Stress–strain slopes under pressure: the error of correcting twice

Consider a static cubic crystal whose reference state has volume V and Cauchy stress σ_ij = −Pδ_ij, so that P < 0 means tension. The coordinate axes are the cube axes, and repeated indices are summed unless a sum is written out. A homogeneous deformation with gradient F has Lagrangian strain η = (FᵀF − 1)/2 and volume JV, where J = det F. The energy, with the atoms relaxed inside the cell, is taken to be smooth, and its expansion defines C:

E(η) = E(0) + V[−P tr η + ½ C_ijkl η_ij η_kl] + O(η³).   (1)

For F = 1 + ε with ε symmetric, the stress–strain slopes are M_ijkl = ∂σ_ij/∂ε_kl at ε = 0. In Voigt notation the index pairs 11, 22 and 23 are written 1, 2 and 4, so M₄₄ = ∂σ₂₃/∂(2ε₂₃). Finally, define

Δ_ijkl = δ_ij δ_kl − δ_ik δ_jl − δ_il δ_jk,

with Δ₁₁ = −1, Δ₁₂ = 1 and Δ₄₄ = −1.

A wrong attempt

The following argument is wrong. A calculation in the local density approximation (LDA) is held at the experimental volume, where it leaves a residual pressure P. Small strains are applied and the slopes M are computed.

(a) The slopes are the elastic constants, so C = M.

(b) Under pressure, stability is governed by C + PΔ.

(c) The governing coefficients are therefore W = M + PΔ, that is, W₁₁ = M₁₁ − P, W₁₂ = M₁₂ + P and W₄₄ = M₄₄ − P.

(d) The stability conditions read

M₁₁ + 2M₁₂ + P > 0,   M₁₁ − M₁₂ − 2P > 0,   M₄₄ − P > 0.   (wrong)

The symptom

A uniform strain ε_ij = eδ_ij changes the volume by the fraction 3e and the pressure by −(M₁₁ + 2M₁₂)e, to first order. The bulk modulus is therefore

K = −V dP/dV = (M₁₁ + 2M₁₂)/3.

The attempt gives instead (W₁₁ + 2W₁₂)/3 = K + P/3. It contradicts the equation of state of the very energy from which the stresses came.

A second check is a fluid, whose energy depends on volume alone. Its stress stays isotropic, so M₁₁ = M₁₂ = K and M₄₄ = 0. Line (c) assigns it the shear modulus W₄₄ = −P, and line (d) declares it unstable under any positive pressure. Yet a shear at constant volume leaves its energy unchanged, so its shear modulus must vanish.

The faulty line

Line (a) is at fault. C is the slope of the second Piola–Kirchhoff stress S = (1/V)∂E/∂η, whereas M is the slope of the Cauchy stress. These two slopes differ when the reference state is stressed.

The mended derivation

Let D be the symmetric part of (dF)F⁻¹. The work done in a further small deformation is dE = JVσ_ij D_ij. It also equals V S_ij dη_ij, with dη = FᵀDF. Comparing the two gives

σ = F S Fᵀ/J.

To first order in ε, equation (1) gives S_ij = −Pδ_ij + C_ijkl ε_kl, and 1/J = 1 − tr ε. Hence

σ_ij = −Pδ_ij + C_ijkl ε_kl + Pδ_ij tr ε − 2Pε_ij.

The third term comes from 1/J and the fourth from the two factors F. The slopes are thus

M_ijkl = B_ijkl,   where B_ijkl ≡ C_ijkl + PΔ_ijkl.   (2)

For stability against homogeneous strain at fixed load P, we require the second-order change of the enthalpy H = E + PJV to be positive. Since

J = √det(1 + 2η) = 1 + tr η + ½(tr η)² − tr(η²) + O(η³),

the linear terms in H cancel, and to second order

[H(η) − H(0)]/V = ½ B_ijkl η_ij η_kl = (K/2)(tr η)² + (μ/3) Σ_(i<j) (η_ii − η_jj)² + 2B₄₄ Σ_(i<j) η_ij²,

with K = (B₁₁ + 2B₁₂)/3 and μ = (B₁₁ − B₁₂)/2. The three terms involve independent parts of the strain, so the Born criteria are

B₁₁ + 2B₁₂ = C₁₁ + 2C₁₂ + P > 0,
B₁₁ − B₁₂ = C₁₁ − C₁₂ − 2P > 0,
B₄₄ = C₄₄ − P > 0.   (3)

Line (b) was right, but by (2) the slopes already contain the pressure term and enter (3) as they stand. The attempt used W = C + 2PΔ. If C itself is wanted, it follows from C = M − PΔ. For the fluid this gives C₄₄ = P, which a single correction turns into the required B₄₄ = 0.

The size of the error

The error is W − B = PΔ. It shifts K by P/3 and both shear moduli, μ and B₄₄, by −P. Under tension the wrong test accepts an unstable shear modulus lying between P and zero. Under compression it rejects a stable one lying between zero and P.

Take a model cubic semiconductor whose LDA calculation at the experimental volume is assumed to give P = −2 GPa, M₁₁ = 150 GPa, M₁₂ = 60 GPa and M₄₄ = 70 GPa. The model's moduli, in GPa, are:

Modulus | from C | from B (right) | from W (wrong) | error of W relative to B
11 | 148.0 | 150.0 | 152.0 | +1.3%
12 | 62.0 | 60.0 | 58.0 | -3.3%
44 | 68.0 | 70.0 | 72.0 | +2.9%
K | 90.7 | 90.0 | 89.3 | -0.74%
μ | 43.0 | 45.0 | 47.0 | +4.4%

Both B and W pass the stability test here, so the verdict does not expose the slip, but the discrepancy of 0.67 GPa in the bulk modulus does.

Let a be the imposed lattice constant, a₀ the LDA value at zero pressure, and x = (a − a₀)/a. To first order in x, P = −3Kx, so the relative error is −x in K and 3Kx/μ in μ. In the model x = 0.74%, and correcting twice turns this mismatch into an error 6 times as large in μ.

The steepest line belongs to μ, the smallest of the three moduli whose relative errors are plotted to first order in x, with K = 90 GPa, μ = 45 GPa and B₄₄ = 70 GPa held fixed. All three errors vanish at x = 0, where there is no residual pressure to count twice. Under tension (x > 0), as in the model marked at x = 0.74%, the second correction makes both shear moduli too large and K slightly too small; under compression the signs reverse.

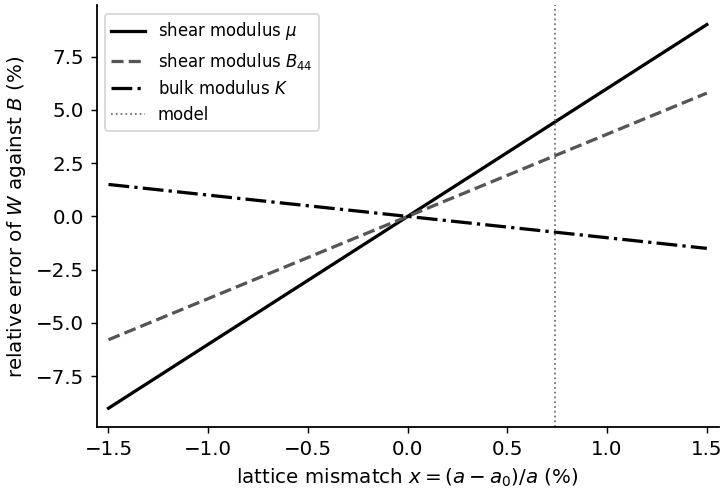

